# Mode expansion and best fibre overlap of a thin slab tip

## Statement

A symmetric slab of thickness $d$ and index $n_1$ lies in a cladding of index $n_0<n_1$. The axis $x$ is normal to the slab, $y$ is lateral and $z$ is the direction of travel. With vacuum wavelength $\lambda$ and $k_0=2\pi/\lambda$, the fundamental TE mode falls off in the cladding as $e^{-g|x|}$. In the limit of small $d$,

$$g=\tfrac12 k_0^2\,(n_1^2-n_0^2)\,d .$$

For TM the right side is multiplied by $n_0^2/n_1^2$. The decay length $1/g$ is proportional to $1/d$, so thinning the tip expands the mode.

Let $w$ be the radius at which a Gaussian field has fallen to $1/e$ of its peak. In the same limit of small $d$, the power overlap of the slab mode with this Gaussian **along $x$ alone** is

$$\eta_x=\sqrt{2\pi}\,u\,e^{u^2/2}\,\operatorname{erfc}^2(u/2),\qquad u=gw .$$

Its maximum is 97.2 per cent, at $u=u_*=$ 1.31.

If the slab carries a beam with a lateral Gaussian field of $1/e$ radius $s$, and the fibre mode is a round Gaussian of radius $w$, the fraction of the beam's power that enters the fibre mode is

$$\eta=\eta_x\,\eta_y,\qquad \eta_y=\frac{2ws}{w^2+s^2}.$$

The premises are scalar fields of equal polarisation, plane phase fronts in the end plane, aligned axes and no reflection there.

## Setting

An alumina slab in silica guides TE light of vacuum wavelength 405 nm. The indices are assumed: 1.7 for the slab and 1.47 for the cladding. The fibre mode has $w=$ 1500 nm, and the slab beam has $s=$ 3000 nm at the end of the tip. Two quantities are sought: the thickness that gives the best coupling in the thin-slab limit, and the fraction of the slab beam's power that then enters the fibre mode.

## Wrong attempt

**This attempt is wrong. Its thickness is right, but its coupled fraction is not.**

1. The best match requires $gw=u_*$, so
$$d=\frac{2u_*}{w\,k_0^2\,(n_1^2-n_0^2)},$$
which gives 9.94 nm.
2. At this thickness the overlap integral over $x$ gives $\eta_x=$ 97.2 per cent.
3. The fraction of the beam's power that enters the fibre is therefore $\eta=\eta_x$.
4. Wrong answer: 97.2 per cent, a coupling loss of 0.123 dB.

## The symptom

The answer does not contain $s$. It would stay the same if the slab beam were made ten times as wide as the fibre mode, or a thousand times.

A bound shows that this is impossible. Write the normalised Gaussian of radius $a$ as

$$G_a(y)=\left(\frac{2}{\pi a^2}\right)^{1/4}e^{-y^2/a^2},\qquad \int_{-\infty}^{\infty}G_a^2\,dy=1 .$$

The lateral field $G_s(y)$ nowhere exceeds its peak $G_s(0)$. Hence

$$\left(\int_{-\infty}^{\infty} G_s\,G_w\,dy\right)^2\le G_s(0)^2\left(\int_{-\infty}^{\infty} G_w\,dy\right)^2=\sqrt{\frac{2}{\pi}}\,\frac1s\;\sqrt{2\pi}\,w=\frac{2w}{s}.$$

The squared integral over $x$ is at most 1 by the Cauchy–Schwarz inequality, so the whole coupled fraction is at most $2w/s$. For $s=10w$ it is at most $1/5$, whereas the attempt still gives 97.2 per cent.

## The faulty line

Line 3 is at fault. Power crosses a plane with two transverse directions, so the coupled fraction is the square of a double integral. Line 3 keeps the integral over $x$ and silently replaces the integral over $y$ by 1.

For two normalised positive fields, the Cauchy–Schwarz inequality gives the value 1 when the fields are equal and a smaller value otherwise. Line 3 thus presupposes $s=w$. In the setting, $s/w=$ 2.

## Mended derivation

### Decay of the thin slab

Take the even TE field as $\cos(\kappa x)/\cos(\kappa d/2)$ for $|x|<d/2$ and $e^{-\gamma(|x|-d/2)}$ outside. For propagation constant $\beta$,

$$\kappa^2=k_0^2n_1^2-\beta^2,\qquad \gamma^2=\beta^2-k_0^2n_0^2,\qquad \kappa^2+\gamma^2=K^2,$$

where $K^2=k_0^2(n_1^2-n_0^2)$. Continuity of the slope at $|x|=d/2$ requires

$$\kappa\tan(\kappa d/2)=\gamma .$$

Let $d\to0$ at fixed $k_0$, $n_1$ and $n_0$. Since $\kappa\le K$, the argument $\kappa d/2$ tends to zero, and so does $\gamma$. Then $\kappa^2\to K^2$, the tangent may be replaced by its argument, and $\gamma$ approaches $K^2d/2=g$.

For TM the continuous quantities are the magnetic field $H_y$ and its slope divided by $n^2$. The condition becomes

$$\kappa\tan(\kappa d/2)=\frac{n_1^2}{n_0^2}\,\gamma,$$

and the same limit gives the factor $n_0^2/n_1^2$.

In this limit the slab region contributes a vanishing share to the norm and to the overlap, because its width tends to zero while the mode's width $1/g$ grows. The normalised profile is then

$$\psi(x)=\sqrt g\,e^{-g|x|}$$

for both polarisations.

### Two directions, two factors

The slab is unchanged by rotation about $x$, so each in-plane direction of travel has the same profile $\psi(x)$. A superposition of such waves has the form $\psi(x)\varphi(y)$ in the end plane, and here $\varphi=G_s$. The fibre mode is $G_w(x)G_w(y)$. Projecting the beam on the fibre mode gives

$$\eta=\left(\iint \psi(x)G_s(y)\,G_w(x)G_w(y)\,dx\,dy\right)^2=\underbrace{\left(\int\psi\,G_w\,dx\right)^2}_{\eta_x}\underbrace{\left(\int G_s\,G_w\,dy\right)^2}_{\eta_y}.$$

This replaces line 3.

### The factor normal to the slab

Completing the square gives

$$2\int_0^\infty e^{-gx-x^2/w^2}\,dx=\sqrt\pi\,w\,e^{u^2/4}\operatorname{erfc}(u/2).$$

Multiplying by $\sqrt g\,(2/\pi w^2)^{1/4}$ and squaring gives the stated $\eta_x$.

For the maximum, define

$$R(u)=\frac{\sqrt\pi}{2}\,e^{u^2/4}\operatorname{erfc}(u/2)=\int_0^\infty e^{-t^2-ut}\,dt .$$

Then

$$\frac{d\ln\eta_x}{du}=\frac{1+u^2}{u}-\frac1{R(u)},$$

which has the sign of

$$D(u)=R(u)-\frac{u}{1+u^2}.$$

Since $R'=(uR-1)/2$, the slope of $D$ at any zero of $D$ is

$$D'=\frac{u^2-3}{2(1+u^2)^2}.$$

Thus $D$ can cross zero only downwards for $u<\sqrt3$ and only upwards for $u>\sqrt3$. Three facts fix the number of zeros:

- At the origin, $D(0)=\sqrt\pi/2>0$.
- At $u=\sqrt3$, $D=$ −0.0190, which is negative. One zero, and no more, lies below $\sqrt3$.
- From $e^{-t^2}\le1-t^2+t^4/2$ follows $R\le 1/u-2/u^3+12/u^5$. With $u/(1+u^2)\ge1/u-1/u^3$ this gives $D\le-1/u^3+12/u^5$, which is negative for $u>\sqrt{12}$. An upward crossing above $\sqrt3$ would leave $D$ positive from there on, so there is none.

The single zero $u_*=$ 1.31 is therefore the global maximum of $\eta_x$.

### The lateral factor

The remaining Gaussian integral is

$$\int_{-\infty}^{\infty} G_sG_w\,dy=\sqrt{\frac{2}{\pi ws}}\;\frac{\sqrt\pi\,ws}{\sqrt{w^2+s^2}}=\sqrt{\frac{2ws}{w^2+s^2}},$$

and its square is $\eta_y$. Because $(w-s)^2\ge0$, $\eta_y\le1$, with equality at $s=w$.

## Size of the error in the setting

The thickness from line 1 stands, since $d$ enters $\eta_x$ and not $\eta_y$. It is 9.94 nm, with a decay length $1/g$ of 1146 nm. The full slab equation at this thickness gives a $\gamma$ that lies 0.288 per cent below $g$. The full profile, cosine included, gives $\eta_x=$ 97.2 per cent.

The lateral factor is $\eta_y=$ 80 per cent, and the product is

$$\eta=\eta_x\eta_y .$$

**Right answer: 77.8 per cent of the slab beam's power enters the fibre mode.**

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Coupled fraction (per cent) | 97.2 | 77.8 |
| Uncoupled fraction (per cent) | 2.79 | 22.2 |
| Coupling loss (dB) | 0.123 | 1.09 |

The attempt overstates the coupled fraction by 19.4 percentage points, a factor of 1.25. The loss it misses is 0.969 dB. The factor is $1/\eta_y$ and depends on $s/w$ alone:

| $s/w$ | Wrong fraction (per cent) | Right fraction (per cent) |
|---|---|---|
| 1 | 97.2 | 97.2 |
| 2 | 97.2 | 77.8 |
| 4 | 97.2 | 45.7 |

No change of thickness recovers the power lost through $\eta_y$, because $\eta_y$ does not depend on $d$. Reshaping the slab beam laterally to $s=w$ raises $\eta_y$ to 1, and the two-dimensional overlap then reaches 97.2 per cent.

The replacement of line 3 by the product $\eta_x\eta_y$ is plotted here against the slab thickness in the thin-slab limit, for TE light with $\lambda=$ 405 nm, $w=$ 1500 nm, $n_1=$ 1.7 and $n_0=$ 1.47. All three curves peak at the same thickness, 9.94 nm, but the lateral factor lowers the whole curve, and more so for the wider beam.

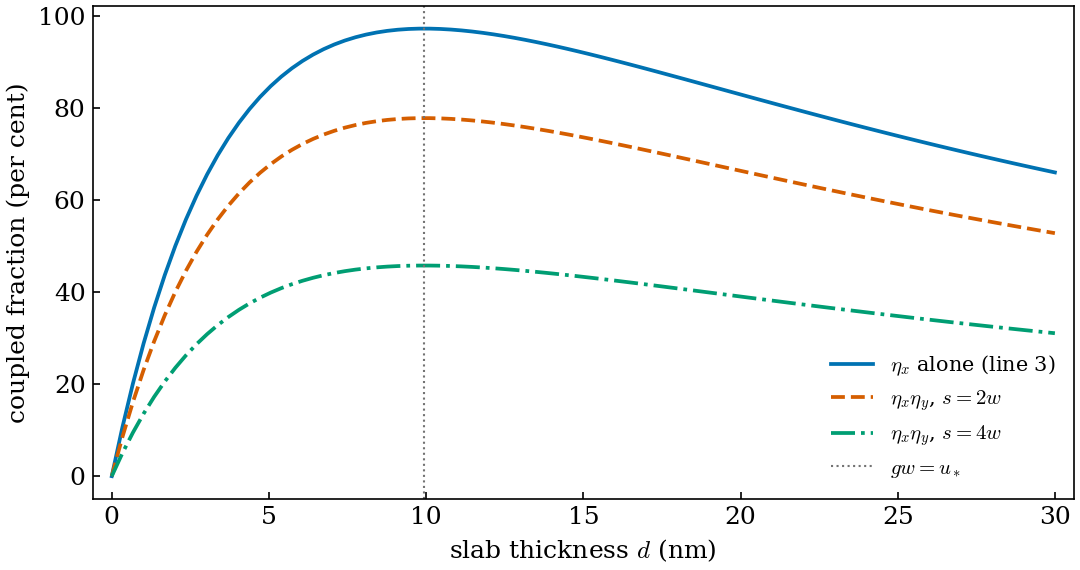

If the lateral profile is instead a two-sided exponential, the lateral factor has the same form as $\eta_x$ and the same maximum. The best overlap in both directions together is then $\eta_x^2$ at $u=u_*$, which is 94.5 per cent.